Retrograde maximum of tin solubility in a germanium crystal: working notes

The result I want

I cool a host crystal in equilibrium with its solute-bearing liquid and follow the solute fraction of the crystal along the solidus. For an ideal liquid and a nearly pure solid this fraction passes through a single maximum, at the liquid solute fraction

x_L* = H_f / (H_f + H).

H_f is the molar enthalpy of fusion of the host. H is the molar enthalpy of transferring solute from the liquid into the solid. Both are positive constants.

Premises and conventions

A is the host (Ge) and B is the solute (Sn). x_L and x_S are the mole fractions of B in the liquid and in the solid. T_m is the melting temperature of pure A, and R is the gas constant. I assume the following.

1. The pressure is fixed, the crystal is unstrained, and liquid and crystal are the two phases present.
2. The liquid is ideal: μ_A(L) = μ_A°(L) + RT ln(1 − x_L) and μ_B(L) = μ_B°(L) + RT ln x_L.
3. The solid is dilute. Its solute obeys Henry's law, μ_B(S) = μ_B^∞(S) + RT ln x_S, and its host has the potential of pure solid A, μ_A(S) = μ_A°(S). The second statement drops the term RT ln(1 − x_S), which I restore further down.
4. H_f = h_A°(L) − h_A°(S) > 0 and H = h_B^∞(S) − h_B°(L) > 0 do not depend on temperature.

The signs in premise 4 matter. Moving A from liquid to solid releases H_f per mole, while moving B from liquid to solid absorbs H per mole.

Step 1: the host fixes the liquidus

Equality of μ_A in the two phases gives

RT ln(1 − x_L) = −[μ_A°(L) − μ_A°(S)].

The bracket is the Gibbs energy of fusion, G_f(T), which vanishes at T_m. The Gibbs–Helmholtz relation reads d(G_f/T)/dT = −H_f/T². Integrating from T_m to T with constant H_f, I get

G_f/T = H_f (1/T − 1/T_m).

I now define a dimensionless measure of cooling,

v = (H_f/R)(1/T − 1/T_m),

which is zero at T_m and grows as T falls. The liquidus becomes

ln(1 − x_L) = −v, so x_L = 1 − e^(−v).

Step 2: the solute fixes the partition ratio

Equality of μ_B in the two phases gives

ln(x_S/x_L) = −[μ_B^∞(S) − μ_B°(L)]/(RT).

The bracket is a Gibbs energy of transfer with enthalpy H. The Gibbs–Helmholtz relation, written as d(G/T)/d(1/T) = H, therefore gives

d ln(x_S/x_L)/d(1/T) = −H/R.

Let k₀ be the value of x_S/x_L in the limit T → T_m, and let r = H/H_f. Integrating from T_m, I find

x_S/x_L = k₀ exp[−(H/R)(1/T − 1/T_m)] = k₀ e^(−rv).

Step 3: the solidus and its maximum

The product of the two results is the solidus:

x_S = k₀ e^(−rv) (1 − e^(−v)).

The two factors compete. On cooling, the liquid becomes richer in solute, which raises x_S, while the partition ratio falls, which lowers it. The logarithmic derivative is

d ln x_S/dv = 1/(e^v − 1) − r.

It tends to +∞ as v → 0 and to −r as v → ∞. Its own derivative is

d² ln x_S/dv² = −e^v/(e^v − 1)² < 0,

so it falls steadily and crosses zero once. The crossing is the single maximum of x_S, and it lies at

e^(v*) = 1 + 1/r, that is v* = ln(1 + H_f/H).

Inserting this in the liquidus gives

x_L* = 1 − r/(1 + r) = 1/(1 + r) = H_f/(H_f + H),

which is the stated result. The definition of v turns v* into a temperature:

T* = T_m / [1 + (R T_m/H_f) ln(1 + H_f/H)].

The solidus at v* gives the height of the maximum:

x_S* = k₀ r^r / (1 + r)^(1 + r).

The condition H > 0 is needed. For H ≤ 0 the derivative 1/(e^v − 1) − r is positive at every v > 0, so x_S rises throughout the cooling and has no maximum. For H > 0, a larger H at fixed H_f lowers both x_L* and v*, which moves the maximum towards the host-rich liquid and towards T_m.

Step 4: the same condition as a heat balance

Since 1/(e^v − 1) = (1 − x_L)/x_L, I can write the slope as

d ln x_S/dv = [(1 − x_L) H_f − x_L H]/(x_L H_f).

The numerator is the heat released when one mole of matter with the composition of the liquid enters a large amount of the solid. Above T* this transfer releases heat, and x_S rises on cooling. Below T* it absorbs heat, and x_S falls on cooling. At the maximum the heat released by the host equals the heat absorbed by the solute:

(1 − x_L*) H_f = x_L* H.

Step 5: restoring the dropped host term

I now check what premise 3 costs. I keep Henry's law for the solute and write μ_A(S) = μ_A°(S) + RT ln(1 − x_S), which is the host potential that the Gibbs–Duhem relation requires beside it. The two equilibrium conditions become

ln(1 − x_L) = ln(1 − x_S) − v,
ln x_S = ln k₀ − rv + ln x_L.

With k = k₀ e^(−rv), they solve to

x_L = (1 − e^(−v))/(1 − k e^(−v)), x_S = k x_L.

For 0 < k₀ < 1 the denominator is positive. Then x_S is smooth and positive for v > 0, vanishes at v = 0 and tends to zero as v → ∞, so it has a maximum in between. There dx_S/dv = 0, and differentiating the two conditions gives

(dx_L/dv)/(1 − x_L) = 1 and (dx_L/dv)/x_L = r.

Dividing the second by the first gives (1 − x_L)/x_L = r, hence again x_L = H_f/(H_f + H). The restored term leaves the liquid composition at the maximum unchanged. It does move the temperature, because the first condition now reads

v = ln(1 + H_f/H) + ln(1 − x_S).

The last term is negative, so v is smaller and the maximum lies at a higher temperature than T*.

Numerical illustration: a model of Sn in Ge

I take a model host and solute of the Sn-in-Ge kind with four assumed parameters: T_m = 1200 K, H_f = 37 kJ/mol, H = 7 kJ/mol and k₀ = 0.02. The numbers below belong to this model.

The enthalpy ratio is r = H/H_f = 0.189. The liquid at the maximum has

x_L* = 37/(37 + 7) = 0.841.

The cooling variable is v* = ln(1 + H_f/H) = 1.84, and R T_m/H_f = 0.270. The temperature of the maximum follows as

T* = 1200 K/(1 + 0.270 × 1.84) = 802 K.

The largest tin fraction of the crystal is

x_S* = k₀ r^r/(1 + r)^(1 + r) = 0.0119, or 1.19 at.%.

To show both sides of the maximum, I evaluate the solidus at one temperature above T* and one below it:

T = 1000 K: x_L = 0.524, x_S = 0.910 at.%
T = 802 K: x_L = 0.841, x_S = 1.19 at.%
T = 600 K: x_L = 0.975, x_S = 0.967 at.%

From T* down to 600 K the liquid gains tin, yet the tin fraction of the solidus falls by 18.6 % of its maximum value. This is the retrograde branch.

The tin fraction x_S of the crystal along the solidus of Step 3 is plotted against temperature, with T_m = 1200 K, H_f = 37 kJ/mol, H = 7 kJ/mol and k₀ = 0.02 held fixed. On cooling from T_m it rises from zero to its single maximum at the marked temperature T* = 802 K, then falls along the retrograde branch.

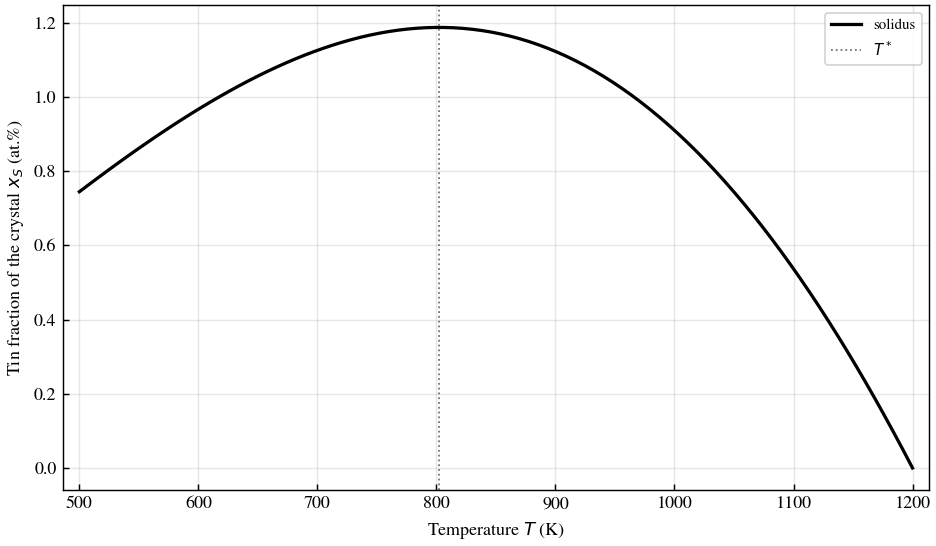

With the host term of Step 5 restored, the maximum stays at x_L = 0.841. Its temperature rises by 1.7 K, and its height becomes 1.190 at.%, against 1.188 at.% without the term.

For epitaxy the model has a direct consequence. An unstrained layer with a tin fraction above this maximum lies beyond the solidus at every temperature, so no choice of growth temperature brings it into equilibrium with the tin-bearing liquid.